\appendix
\section{Quasi-neutrality and the ambipolar diffusion length}
\label{app:qn}

At high injection, electrons and holes with diffusion coefficients $D_n$ and $D_p$ and a common lifetime $\tau_{\mathrm{HL}}$ spread together with the ambipolar coefficient and diffusion length
\begin{equation}
D_{\mathrm{HL}}=\frac{2D_nD_p}{D_n+D_p},\qquad
L_a=\sqrt{D_{\mathrm{HL}}\,\tau_{\mathrm{HL}}}.
\label{eq:qn-result}
\end{equation}
This result assumes quasi-neutrality: the net charge density is set to zero in the transport equations, although the electric field varies with position. Restoring Poisson's equation changes $D_{\mathrm{HL}}$ and $L_a$ by a relative amount proportional to $(\lambda/L_a)^2$, where $\lambda$ is the Debye length of the injected plasma. The coefficient of this term is derived below and evaluated for a model of a forward-biased 4H-SiC drift layer.

\subsection{Premises}
\label{app:qn-premises}

The layer occupies $0\le x\le W$, with the anode on the side $x=0$, and a prime denotes $d/dx$. The state is one-dimensional, steady and isothermal at temperature $T$. The band edges, the permittivity $\varepsilon$ and the density $N$ of fully ionised donors are uniform. Electrons and holes, of densities $n$ and $p$, are nondegenerate. They drift and diffuse with constant mobilities and without mutual friction, and $D_{n,p}=\mu_{n,p}k_BT/q$, where $q>0$ is the elementary charge.

Recombination proceeds through a Shockley--Read--Hall centre with equal capture times $\tau_n=\tau_p=\tau_{\mathrm{HL}}/2$. Thermal emission from the centre and the charge stored on it are omitted, so the rate is
\begin{equation}
R=\frac{np}{\tau_pn+\tau_np}=\frac{2np}{\tau_{\mathrm{HL}}(n+p)}.
\label{eq:qn-srh}
\end{equation}
The field $E$ and the permittivity are expressed through $u=qE/k_BT$ and $\Lambda=\varepsilon k_BT/q^2$, both inverse lengths. The current densities are then $J_n=qD_n(n'+nu)$ and $J_p=-qD_p(p'-pu)$. The continuity equations $J_n'=qR$ and $J_p'=-qR$ and Poisson's equation read
\begin{equation}
(n'+nu)'=\frac{R}{D_n},\qquad (p'-pu)'=\frac{R}{D_p},
\label{eq:qn-cont}
\end{equation}
\begin{equation}
\Lambda u'=\rho,\qquad \rho\equiv p-n+N.
\label{eq:qn-poisson}
\end{equation}
Here $\rho$ is the net charge density in units of $q$. The total current density $J=J_n+J_p$ is independent of $x$.

\subsection{Where quasi-neutrality enters}

Multiply the first of Eqs.~\eqref{eq:qn-cont} by $p$ and the second by $n$, and add them. The terms in $u'$ cancel, leaving
\begin{equation}
pn''+np''+u\,(pn'-np')=\left(\frac{n}{D_p}+\frac{p}{D_n}\right)R.
\end{equation}
The derivatives of $n$ are eliminated with $n=p+N-\rho$. Division by the bracket on the right gives
\begin{equation}
D_ap''-D_a\frac{n-p}{n+p}\,up'-R
=D_a\frac{p}{n+p}\,(\rho''+u\rho'),
\label{eq:qn-ambi}
\end{equation}
with
\begin{equation}
D_a=\frac{n+p}{n/D_p+p/D_n}.
\label{eq:qn-Da}
\end{equation}
No assumption about the charge has been made so far. Quasi-neutrality is the next step: putting $\rho=0$ removes the right side of Eq.~\eqref{eq:qn-ambi} and fixes $n=p+N$. Poisson's equation is discarded, and the field is found from the constancy of $J$. Wherever this field varies with $x$, it implies a charge $\Lambda u'$ that has been left out.

In the neutral theory $D_a$ tends to the minority-carrier value $D_p$ for $p\ll N$, and to $D_{\mathrm{HL}}$ for $p\gg N$. In the second limit the drift term vanishes with $(n-p)/(n+p)$ and $R$ becomes $p/\tau_{\mathrm{HL}}$. Equation~\eqref{eq:qn-ambi} reduces to $p''=p/L_a^2$, which is the content of Eq.~\eqref{eq:qn-result}. Two separate premises have thus been applied to the difference $n-p=N-\rho$: high injection drops $N$, and quasi-neutrality drops $\rho$.

\subsection{Transport with the space charge retained}

Introduce the mean density, the half difference and the asymmetry of the diffusion coefficients,
\begin{equation}
s=\frac{n+p}{2},\qquad d=\frac{p-n}{2}=\frac{\Lambda u'-N}{2},\qquad
B=\frac{D_n-D_p}{D_n+D_p}.
\end{equation}
Then $1/D_n=(1-B)/D_{\mathrm{HL}}$ and $1/D_p=(1+B)/D_{\mathrm{HL}}$, and Eq.~\eqref{eq:qn-srh} becomes $R=(s-d^2/s)/\tau_{\mathrm{HL}}$. Half the sum of Eqs.~\eqref{eq:qn-cont} and the expression for the total current give
\begin{align}
s''-(du)'&=\frac{1}{L_a^2}\left(s-\frac{d^2}{s}\right),
\label{eq:qn-sum}\\
su-d'+B\,(s'-du)&=\frac{J}{q(D_n+D_p)},
\label{eq:qn-current}
\end{align}
where $du$ is the product of $d$ and $u$.

To isolate the space charge we keep the high-injection premise and set $N=0$; the doping term is restored in Sec.~\ref{app:qn-size}. The product $du=(\Lambda u^2/4)'$ is now a derivative, which suggests the variable
\begin{equation}
w=s-\frac{\Lambda u^2}{4},\qquad
2k_BT\,w=k_BT(n+p)-\frac{\varepsilon E^2}{2}.
\label{eq:qn-w}
\end{equation}
Thus $2k_BTw$ is the pressure of the carriers minus the Maxwell stress of the field. Equations~\eqref{eq:qn-sum} and \eqref{eq:qn-current} become
\begin{align}
w''&=\frac{1}{L_a^2}\left(s-\frac{\Lambda^2u'^2}{4s}\right),
\label{eq:qn-weq}\\
su-\frac{\Lambda}{2}u''&=\frac{J}{q(D_n+D_p)}-Bw'.
\label{eq:qn-field}
\end{align}

At given $s$ and $w$, Eq.~\eqref{eq:qn-field} has homogeneous solutions that vary as $\exp(\pm x/\lambda)$ where $s$ changes slowly on the scale of the Debye length
\begin{equation}
\lambda=\sqrt{\frac{\Lambda}{2s}}=\sqrt{\frac{\varepsilon k_BT}{q^2(n+p)}}.
\label{eq:qn-debye}
\end{equation}
These solutions describe space-charge layers attached to the junctions. We take the planes $x=0$ and $x=W$ to lie outside those layers and set their amplitudes to zero. With $x$ measured in units of $L_a$ and $u$ in units of $1/L_a$, the constant $\Lambda$ enters Eqs.~\eqref{eq:qn-w}--\eqref{eq:qn-field} through the ratio $(\lambda/L_a)^2$. This ratio also multiplies the square of the scaled field, since Eq.~\eqref{eq:qn-w} reads $w=s\,(1-\lambda^2u^2/2)$. We take both $\lambda\ll L_a$ and $\lambda|u|\ll1$ throughout the layer as premises and expand in powers of $\Lambda$.

The emitters are taken as ideal, so that $J_n(0)=0$ and $J_p(W)=0$. Since $2w'=J_n/(qD_n)-J_p/(qD_p)$, the boundary conditions are
\begin{equation}
w'(0)=-\frac{J}{2qD_p},\qquad w'(W)=\frac{J}{2qD_n},
\label{eq:qn-bc}
\end{equation}
and they do not contain $\Lambda$.

\subsection{First correction to the coefficient and the length}

At order zero $w=s=s_0$ and $s_0''=s_0/L_a^2$. Equations~\eqref{eq:qn-bc} and \eqref{eq:qn-field} give the neutral solution
\begin{align}
s_0&=\frac{J\tau_{\mathrm{HL}}}{2qL_a}\,
\frac{(1+B)\cosh[(W-x)/L_a]+(1-B)\cosh(x/L_a)}{\sinh(W/L_a)},
\label{eq:qn-s0}\\
u_0&=\frac{1}{s_0}\left[\frac{J}{q(D_n+D_p)}-Bs_0'\right].
\label{eq:qn-u0}
\end{align}
Because $s_0$ is proportional to $J$, the field $u_0$ is independent of the current.

Define the dimensionless slope $\gamma=L_as_0'/s_0$ and the dimensionless field $v=L_au_0$. Differentiating them and using $s_0''=s_0/L_a^2$ yields
\begin{equation}
L_a\gamma'=1-\gamma^2,\qquad L_av'=-(\gamma v+B).
\label{eq:qn-slopes}
\end{equation}
The charge omitted by the neutral theory is therefore, to first order,
\begin{equation}
\rho=\Lambda u_0'=-\frac{\Lambda}{L_a^2}\,(\gamma v+B).
\label{eq:qn-rho}
\end{equation}

The last term of Eq.~\eqref{eq:qn-weq} is of second order in $\Lambda$. To first order, $R=s/\tau_{\mathrm{HL}}$ and
\begin{equation}
s''=\frac{s}{L_a^2}+\frac{\Lambda}{4}\,(u_0^2)''.
\label{eq:qn-first}
\end{equation}
A further derivative of Eq.~\eqref{eq:qn-slopes} gives $L_a^2v''=(2\gamma^2-1)v+B\gamma$. Inserting this in $(v^2)''/2=v'^2+vv''$ gives
\begin{equation}
F\equiv\frac{L_a^2}{2}\,(v^2)''=(3\gamma^2-1)\,v^2+3B\gamma v+B^2.
\label{eq:qn-F}
\end{equation}

We define a local effective coefficient by $D_{\mathrm{eff}}\,s''=R$, and a local length by $L_{\mathrm{eff}}^2=D_{\mathrm{eff}}\tau_{\mathrm{HL}}$. The definition refers to the mean density; this choice matters because $n$ and $p$ differ from $s$ at the same order. Equation~\eqref{eq:qn-first} then gives the first correction to Eq.~\eqref{eq:qn-result}:
\begin{equation}
D_{\mathrm{eff}}=D_{\mathrm{HL}}\,(1-\chi),\qquad
L_{\mathrm{eff}}=L_a\left(1-\frac{\chi}{2}\right),\qquad
\chi=\left(\frac{\lambda}{L_a}\right)^{2}F,
\label{eq:qn-chi}
\end{equation}
with $\lambda$ evaluated at $s_0(x)$. The correction depends on position and can have either sign. At the minimum $x_m$ of the density, where $\gamma=0$ and $v=v_m$, its coefficient is $F=B^2-v_m^2$.

The derivation of Eq.~\eqref{eq:qn-F} did not use the boundary conditions, so it can be checked on a single exponential $s_0\propto\exp(-x/L_a)$ with $J=0$. There $\gamma=-1$ and $v=B$, which gives $F=0$. This agrees with Eqs.~\eqref{eq:qn-cont} and \eqref{eq:qn-poisson}: the field of that profile is uniform and needs no charge, so the neutral solution satisfies them for any $\Lambda$.

\subsection{First correction to the stored plasma}

Write $s=s_0+s_1$ and $w=s_0+w_1$, so that $s_1=w_1+\Lambda u_0^2/4$. At fixed current, Eqs.~\eqref{eq:qn-weq} and \eqref{eq:qn-bc} require
\begin{equation}
w_1''-\frac{w_1}{L_a^2}=\frac{\Lambda u_0^2}{4L_a^2},\qquad
w_1'(0)=w_1'(W)=0.
\end{equation}
With $x_<$ and $x_>$ the smaller and the larger of $x$ and $\xi$, the kernel
\begin{equation}
K(x,\xi)=\frac{\cosh(x_</L_a)\,\cosh[(W-x_>)/L_a]}{L_a\sinh(W/L_a)}
\end{equation}
has zero slope at both ends and obeys $K''-K/L_a^2=-\delta(x-\xi)/L_a^2$. Hence
\begin{equation}
s_1(x)=\frac{\Lambda}{4}\left[u_0^2(x)-\int_0^W K(x,\xi)\,u_0^2(\xi)\,d\xi\right].
\label{eq:qn-s1}
\end{equation}
The kernel is positive and symmetric, and its integral over either argument is unity. The mean density therefore rises where $u_0^2$ exceeds its weighted mean and falls elsewhere. The integral of $s_1$ over the layer vanishes, so the stored charge per unit area, $q\int_0^W s\,dx=J\tau_{\mathrm{HL}}$, is unchanged to first order.

A bound follows from writing $s_0=s_m\cosh z$, with $z=(x-x_m)/L_a$. Equation~\eqref{eq:qn-u0} becomes $v=v_m/\cosh z-B\tanh z$, and the Cauchy--Schwarz inequality gives $v^2\le v_m^2+B^2$. Both terms in the bracket of Eq.~\eqref{eq:qn-s1} lie between zero and $(v_m^2+B^2)/L_a^2$, so
\begin{equation}
\frac{|s_1|}{s_0}\le\frac{\Lambda\,(v_m^2+B^2)}{4s_mL_a^2}.
\label{eq:qn-bound}
\end{equation}

\subsection{Size in a silicon carbide drift layer}
\label{app:qn-size}

Take an n-type layer with $W=100\,\mu\mathrm{m}$ at $T=300\,\mathrm{K}$. As a model of 4H-SiC we assume $\mu_n=800\,\mathrm{cm^2/(V\,s)}$, $\mu_p=120\,\mathrm{cm^2/(V\,s)}$, $\tau_{\mathrm{HL}}=2\,\mu\mathrm{s}$, $\varepsilon/\varepsilon_0=10$ and $N=2 \times 10^{14}\,\mathrm{cm^{-3}}$, with an assumed current density $J=100\,\mathrm{A/cm^2}$. The results below belong to this model.

The parameters give $D_n=20.7\,\mathrm{cm^2/s}$, $D_p=3.10\,\mathrm{cm^2/s}$ and $B=0.739$. Equation~\eqref{eq:qn-result} yields $D_{\mathrm{HL}}=5.40\,\mathrm{cm^2/s}$ and $L_a=32.8\,\mu\mathrm{m}$, so that $W/L_a=3.04$. The smallest density, $s_m=6.45 \times 10^{16}\,\mathrm{cm^{-3}}$, is $322$ times the doping.

For the statistics we use the compiled band gap $E_g=3.26\,\mathrm{eV}$ (Deguchi 2016), and assume a midgap centre and an effective density of states $N_c=10^{19}\,\mathrm{cm^{-3}}$ in each band. Thermal emission would add terms in $n_i=N_c\exp(-E_g/2k_BT)=4.1 \times 10^{-9}\,\mathrm{cm^{-3}}$ to Eq.~\eqref{eq:qn-srh}, a density negligible beside $s_m$. The largest carrier density is $0.034\,N_c$, consistent with the nondegenerate premise.

\begin{table}[ht]
\centering
\caption{Neutral solution and first corrections in the model layer. The point $x_*$ is where $|\chi|$ is largest, and $x_m$ is the density minimum. The last row is the doping term of Eq.~\eqref{eq:qn-chiN}.}
\label{tab:qn}
\begin{tabular}{lcccc}
\hline
 & Anode side & $x_*$ & $x_m$ & Cathode side\\
\hline
$x$ ($\mu$m) & $0$ & $67.4$ & $76.7$ & $100$\\
$s_0$ (cm$^{-3}$) & $3.37 \times 10^{17}$ & $6.71 \times 10^{16}$ & $6.45 \times 10^{16}$ & $8.13 \times 10^{16}$\\
$E$ (V/cm) & $7.72$ & $11.7$ & $10.5$ & $4.80$\\
$\lambda$ (nm) & $4.61$ & $10.3$ & $10.5$ & $9.37$\\
$\rho$ (cm$^{-3}$) & $3.0 \times 10^{9}$ & $-4.3 \times 10^{9}$ & $-9.8 \times 10^{9}$ & $-1.5 \times 10^{10}$\\
$F$ & $0.231$ & $-2.08$ & $-1.24$ & $1.41$\\
$\chi$ & $4.5 \times 10^{-9}$ & $-2.0 \times 10^{-7}$ & $-1.3 \times 10^{-7}$ & $1.1 \times 10^{-7}$\\
$s_1/s_0$ & $-4.8 \times 10^{-9}$ & $2.6 \times 10^{-8}$ & $9.5 \times 10^{-9}$ & $-4.3 \times 10^{-8}$\\
$\chi_N$ & $-6.7 \times 10^{-5}$ & $4.8 \times 10^{-4}$ & $0.0011$ & $0.0014$\\
\hline
\end{tabular}
\end{table}

Table~\ref{tab:qn} lists the corrections. The expansion parameter $(\lambda/L_a)^2$ is largest at $x_m$, where it equals $1.0 \times 10^{-7}$. The bound $v^2\le v_m^2+B^2$ limits the other expansion parameter, $\lambda^2u^2$, to $2.4 \times 10^{-7}$. The space charge lowers $D_{\mathrm{eff}}$ at both ends and raises it at $x_*$ and $x_m$. The largest relative change is $2.0 \times 10^{-7}$ in the diffusion coefficient and $1.0 \times 10^{-7}$ in the diffusion length, which lengthens $L_a$ by $0.0034\,\mathrm{nm}$. The mean density $s$ falls at both ends and rises at $x_*$ and $x_m$, and Eq.~\eqref{eq:qn-bound} limits its relative change to $1.2 \times 10^{-7}$ throughout the layer.

The relative corrections $\chi$ and $s_1/s_0$, from Eqs.~\eqref{eq:qn-chi} and \eqref{eq:qn-s1}, are plotted across the model layer at $J=100\,\mathrm{A/cm^2}$ and $T=300\,\mathrm{K}$. Both are small near the anode, where the plasma is densest, and each changes sign twice. The magnitude of $\chi$ peaks at $x_*=67.4\,\mu\mathrm{m}$, on the anode side of the density minimum, whereas that of $s_1/s_0$ is largest at the cathode end.

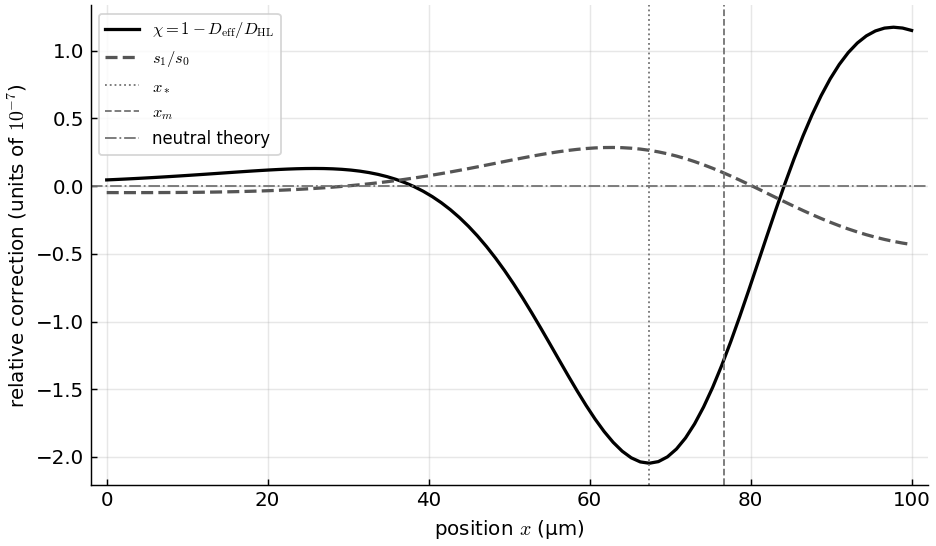

The same expansion gives the term dropped by the high-injection premise. Keeping $-N/2$ in $d$ adds $-Nu_0'/2$ to the right side of Eq.~\eqref{eq:qn-first}. To first order in both $\Lambda$ and $N$, the quantity $\chi$ in Eq.~\eqref{eq:qn-chi} is then replaced by $\chi+\chi_N$, with
\begin{equation}
\chi_N=\frac{N}{2s_0}\,(\gamma v+B).
\label{eq:qn-chiN}
\end{equation}
At $x_m$ this reproduces Eq.~\eqref{eq:qn-Da}, which for $n-p=N$ reads $D_{\mathrm{HL}}/D_a=1+BN/2s$. The largest value of $|\chi_N|$ in the model layer is $0.0016$.

Both corrections are inversely proportional to $J$, because $s_0\propto J$ while $\gamma$ and $v$ do not depend on the current. Their largest magnitudes can thus be written as $J_Q/J$ for the space charge and $J_N/J$ for the doping, with
\begin{equation}
J_Q=2.0 \times 10^{-5}\,\mathrm{A/cm^2},\qquad
J_N=0.16\,\mathrm{A/cm^2}.
\end{equation}
Their ratio, $J_Q/J_N=1.3 \times 10^{-4}$, is independent of the current. Under the premises of Sec.~\ref{app:qn-premises}, with ideal emitters and outside the junction space-charge layers, Eq.~\eqref{eq:qn-result} therefore holds in this model for $J\gg J_N$, and any current that meets this high-injection condition also meets the condition $J\gg J_Q$ for quasi-neutrality.